QUESTION: How narrow can a TiSi₂ line be before its C54 anneal window closes?

I am modelling TiSi₂ lines on polysilicon that start in the C49 phase and have to become C54 in a furnace anneal of fixed time t. The model rests on these premises:

• All C54 nuclei are present at the start (site saturation). They sit at random, independent positions, with the same number n per unit area at every linewidth and temperature.
• Each nucleus fills the linewidth w from the start. Its two fronts run along the line at speed v = v₀ exp(−E/(kT)), where T is the absolute temperature and k is Boltzmann's constant. The prefactor v₀ is the same for all widths, and the assumed activation energy is E = 4 eV.
• The anneal is isothermal, and a line counts as transformed once its C54 fraction reaches X_c = 0.99.
• A reference line of width w₀ = 500 nm just reaches X_c in the time t at an assumed temperature T₀ = 950 K.
• For the same time t, agglomeration starts at an assumed temperature T_a = 1000 K, whatever the width.

The anneal window is the range of temperatures below T_a at which the line reaches X_c. At what width does it close, and what temperature does a 200 nm line need?

ANSWER

The window closes at

w_min = w₀ exp[−(E/k)(1/T₀ − 1/T_a)] = 43.4 nm,

and the 200 nm line needs at least 968.2 K. One inverted quotient reverses the trend behind both results. The attempt below contains it.

WRONG ATTEMPT (sign error inside, wrong result)

The transformation rate is proportional to w exp(−E/(kT)). Equal times must give equal fractions, so the rate has to match that of the reference line:

(W1) w exp(−E/(kT)) = w₀ exp(−E/(kT₀))

(W2) w/w₀ = exp(−E/(kT)) / exp(−E/(kT₀))

(W3) ln(w/w₀) = −(E/k)(1/T − 1/T₀)

(W4) 1/T = 1/T₀ − (k/E) ln(w/w₀)

For the 200 nm line this gives T = 932.5 K, so the narrower line appears to transform at a lower temperature than the reference line. Setting T = T_a gives the supposed minimum width:

(W5) w_min = w₀ exp[+(E/k)(1/T₀ − 1/T_a)] = 5750 nm

End of the wrong attempt.

THE SYMPTOM

Look at the reference line. It transforms at T₀, which lies 50 K below T_a, so its window is open. Yet its width of 500 nm is below the "minimum" in (W5). Both statements cannot hold.

(W4) also contradicts the use made of it. According to (W4), T rises with w and stays below T_a for every width under 5750 nm. That would make (W5) a maximum width, with no minimum at all.

The rate shows the same fault. Reducing w lowers the factor w, and reducing T lowers the factor exp(−E/(kT)). A narrower line at a lower temperature therefore has a smaller rate than the reference line and cannot reach the same fraction in the same time.

THE FAULTY LINE

It is (W2). Dividing (W1) by w₀ exp(−E/(kT)) gives

w/w₀ = exp(−E/(kT₀)) / exp(−E/(kT)),

with the reference temperature in the numerator. (W2) has the quotient upside down, as if the width were proportional to the Boltzmann factor. In (W1) their product is fixed, so one must rise when the other falls. Lines (W3) to (W5) follow correctly from (W2) and carry its sign along.

THE MENDED DERIVATION

Step 1: the rate. Take a line of length L with N = nwL nuclei. A point far from the ends is still C49 at time t if no nucleus lies within a distance vt on either side. For independent random positions this has probability (1 − 2vt/L)^N. As L → ∞ at fixed n, w and vt, it tends to exp(−2nwvt). The C54 fraction is therefore

(1) X = 1 − exp(−2nwvt),

and the rate 2nwv is proportional to w exp(−E/(kT)).

Step 2: equal fractions in equal times. Reaching X_c requires 2nwvt = ln[1/(1 − X_c)]. The right-hand side is the same for every line, and n, v₀ and t are common to all of them. Hence

(2) w exp(−E/(kT)) = w₀ exp(−E/(kT₀)).

Step 3: the logarithm. Taking logarithms of both sides gives

ln w − E/(kT) = ln w₀ − E/(kT₀),

and collecting the temperatures on one side gives

(3) 1/T = 1/T₀ + (k/E) ln(w/w₀).

For w < w₀ the logarithm is negative, so 1/T is smaller and T is higher. Differentiating (3) gives the slope dT/dw = −kT²/(Ew), which is negative: narrower lines need hotter anneals. For the 200 nm line, (3) gives T = 968.2 K. Its window extends from there to T_a and is 31.8 K wide.

Step 4: closing the window. The rate increases with T, so at any temperature below T_a the product w exp(−E/(kT)) is smaller than w exp(−E/(kT_a)). By (2), the line has to reach w₀ exp(−E/(kT₀)). Some temperature below T_a achieves this if and only if

w exp(−E/(kT_a)) > w₀ exp(−E/(kT₀)).

Solving for w gives w > w_min, with

(4) w_min = w₀ exp[−(E/k)(1/T₀ − 1/T_a)].

Here (E/k)(1/T₀ − 1/T_a) = 2.44, so w_min = 43.4 nm. Since T_a > T₀, the exponent in (4) is negative and w_min is smaller than w₀, as the open window of the reference line demands. If T_a is lowered towards T₀, w_min rises towards w₀.

Linewidth w is varied in the plot, which shows the temperature required by (3) for the fixed time t, with E = 4 eV, w₀ = 500 nm and T₀ = 950 K. The curve rises as the line narrows and meets T_a = 1000 K at w_min = 43.4 nm. To the right of this crossing, the vertical gap between the curve and T_a is the anneal window.

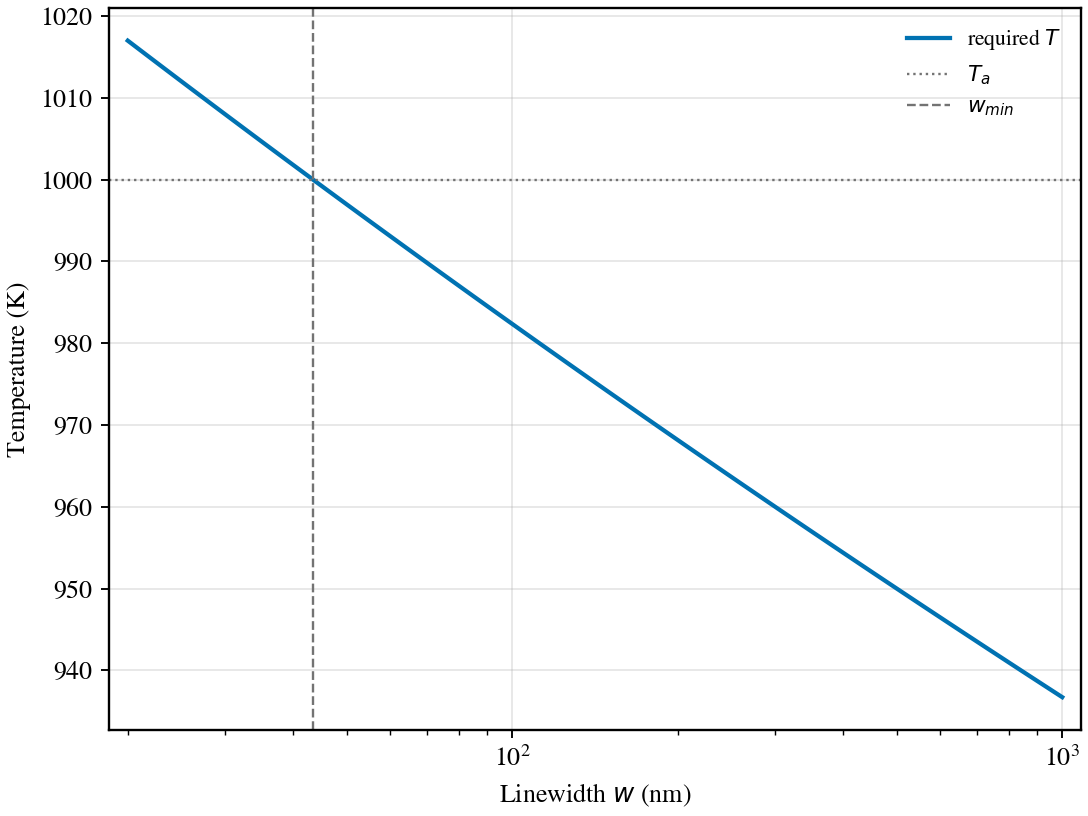

SIZE OF THE ERROR

Minimum width. The false value is 5750 nm and the mended one is 43.4 nm. Their ratio is

exp[2(E/k)(1/T₀ − 1/T_a)] = (w₀/w_min)² = 132.

The sign error thus enters the exponent twice: once for the missing reduction below w₀ and once for the false increase above it. A design rule based on (W5) would reject every linewidth between these two values, although in this model each of them has an open window.

Anneal temperature. For the 200 nm line, (W4) sets the furnace 35.6 K too low. Inserting (W4) into the rate shows what that costs:

w exp(−E/(kT)) = (w/w₀)² · w₀ exp(−E/(kT₀)).

The rate is (w/w₀)² = 0.160 times the required one. By (1), the C54 fraction after the time t is then

X = 1 − (1 − X_c)^((w/w₀)²) = 0.521

instead of 0.99. The remaining fraction of the line, 0.479, is still C49.

These numbers belong to the model with its assumed E, T₀ and T_a. The signs in (3) and (4) follow from the stated premises for any positive E and any T_a > T₀.